## Worked problem: the explicit time step just below a ferroelectric transition

### Problem

A simulation of Pb$_5$Ge$_3$O$_{11}$ just below its transition is represented by a model with one polarisation component $P$ and the free energy $F=\int f\,\mathrm{d}V$, where

$$f=-\frac a2P^2+\frac b4P^4+\frac g2|\nabla P|^2,\qquad a=\alpha\,(T_\mathrm c-T).$$

The constants $\alpha$, $b$, $g$ are positive and $T<T_\mathrm c$, so $a>0$. Elastic, electrostatic and noise terms are left out of the model. The polarisation relaxes according to

$$\frac{\partial P}{\partial t}=-M\frac{\delta F}{\delta P},$$

with a mobility $M>0$ that does not depend on temperature. The equation is solved by forward Euler steps $\Delta t$ and second-order central differences on a periodic cubic grid of spacing $h$ in $D=3$ dimensions, with 64 points along each axis.

The material parameters in the table are assumed, so the results belong to the model and not to the material.

| Quantity | Value | Unit | Status |
|---|---|---|---|
| $\alpha$ | 10⁷ | V m/(C K) | assumed |
| $b$ | 2 × 10¹¹ | V m$^5$/C$^3$ | assumed |
| $g$ | 10⁻¹⁰ | V m$^3$/C | assumed |
| $M$ | 10 | A/(V m) | assumed |
| $h$ | 1 | nm | given |
| $T_\mathrm c-T$, first run | 2 | K | given |
| $T_\mathrm c-T$, second run | 0.5 | K | given |

The scheme is called linearly stable about the uniform state $P_0$ if every small perturbation of that state decays.

**(a)** Derive the stability limit for $\Delta t$ and evaluate it for the first run.

**(b)** Test the steps 150 ps and 170 ps in the first run. For an unstable step, find how many steps the fastest-growing perturbation needs to rise from 10⁻⁶ $P_0$ to 10⁻² $P_0$ in the linearised scheme.

**(c)** For both runs, find how many limiting steps make up one relaxation time of the uniform polarisation.

### Solution

**(a) Linearisation.** The variational derivative is

$$\frac{\delta F}{\delta P}=-aP+bP^3-g\nabla^2P.$$

It vanishes for the uniform state $P_0=\sqrt{a/b}$. In the first run $a$ = 2.00 × 10⁷ V m/C and $P_0$ = 0.0100 C/m$^2$. Setting $P=P_0+p$ and keeping first order in $p$ gives

$$\frac{\partial p}{\partial t}=-M\left(2a-g\nabla^2\right)p,$$

because $-a+3bP_0^2=2a$. The coefficient $b$ has dropped out.

**Grid modes.** On the periodic grid any perturbation is a sum of plane waves $e^{i\mathbf k\cdot\mathbf r}$. For each of them the central-difference Laplacian gives the factor

$$\sum_{j=1}^{D}\frac{e^{ik_jh}+e^{-ik_jh}-2}{h^2}=-\frac4{h^2}\sum_{j=1}^{D}\sin^2\frac{k_jh}2 .$$

One Euler step therefore multiplies the mode amplitude by

$$G(\mathbf k)=1-M\Delta t\,\lambda(\mathbf k),\qquad \lambda(\mathbf k)=2a+\frac{4g}{h^2}\sum_{j=1}^{D}\sin^2\frac{k_jh}2 .$$

Decay requires $|G|<1$. Since $\lambda\ge2a>0$, the condition $G<1$ holds for every positive $\Delta t$. What remains is $G>-1$, or $M\Delta t\,\lambda<2$, and the largest $\lambda$ sets the limit. The number of points per axis is even, so the grid contains the mode $k_jh=\pi$ for all $j$, whose sign alternates between neighbouring points. It has

$$\lambda_\mathrm{max}=2a+\frac{4Dg}{h^2}.$$

The scheme is thus linearly stable if and only if

$$\boxed{\;\Delta t<\Delta t_\mathrm{max}=\frac{2}{M\left(2a+4Dg/h^2\right)}\;}$$

At equality the alternating mode has $G=-1$ and does not decay.

**Numbers.** The two terms of $\lambda_\mathrm{max}$ are

- $2a$ = 4.00 × 10⁷ V m/C,
- $4Dg/h^2$ = 1.20 × 10⁹ V m/C.

Their sum is 1.24 × 10⁹ V m/C. Multiplication by $M$ in A/(V m) leaves A/C = 1/s, so $M\lambda_\mathrm{max}$ = 1.24 × 10¹⁰ s$^{-1}$ and

$\Delta t_\mathrm{max}$ = 161 ps.

**(b)** For the alternating mode, $G=1-M\Delta t\,\lambda_\mathrm{max}$.

- At 150 ps, $G$ = −0.860. The step lies below the limit, and every mode decays.
- At 170 ps, $G$ = −1.11. The alternating mode grows and changes sign at each step.

This mode has the largest $\lambda$ and hence the most negative $G$, so it grows fastest. With initial and final amplitudes $p_0$ and $p_1$, the required number of steps is the smallest integer $n$ with

$$n\ge\frac{\ln(p_1/p_0)}{\ln|G|},$$

which gives $n$ = 90.

**(c)** The uniform mode $\mathbf k=0$ obeys $\partial p/\partial t=-2aMp$, so its relaxation time is $\tau=1/(2aM)$. Division by the step limit gives

$$\frac{\tau}{\Delta t_\mathrm{max}}=\frac12+\frac{Dg}{ah^2}.$$

| $T_\mathrm c-T$ (K) | $\tau$ (ns) | $\Delta t_\mathrm{max}$ (ps) | $\tau/\Delta t_\mathrm{max}$ |
|---|---|---|---|
| 2 | 2.50 | 161 | 15.5 |
| 0.5 | 10 | 165 | 60.5 |

A stable run needs more steps per relaxation time than the last column states. As $T\to T_\mathrm c$ from below at fixed $h$, the step limit rises towards the finite value $h^2/(2DMg)$ = 167 ps, while $\tau$ grows as $1/(T_\mathrm c-T)$. The number of steps per relaxation time therefore diverges at the transition.

$T_\mathrm c-T$ is varied in the plot of $\tau$ and $\Delta t_\mathrm{max}$, with $h$ = 1 nm, $D=3$ and the tabulated $\alpha$, $g$ and $M$ held fixed. Towards the transition, on the left, $\tau$ keeps rising while $\Delta t_\mathrm{max}$ levels off. On the logarithmic time axis the widening gap between the curves is the growing ratio $\tau/\Delta t_\mathrm{max}$.

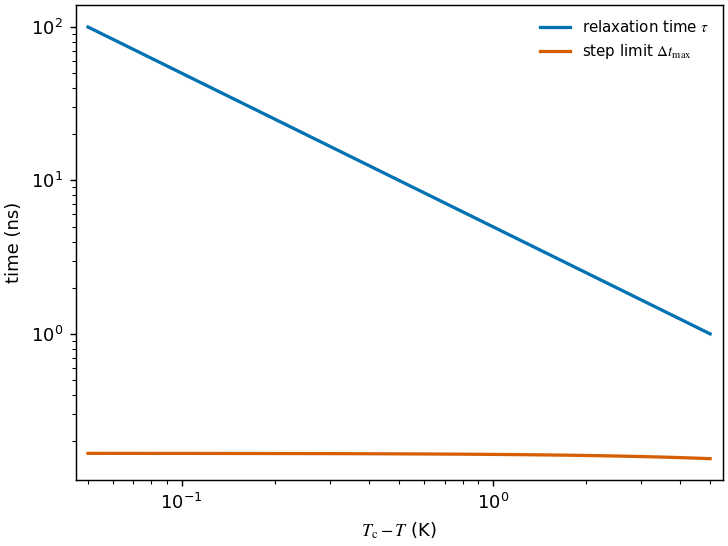

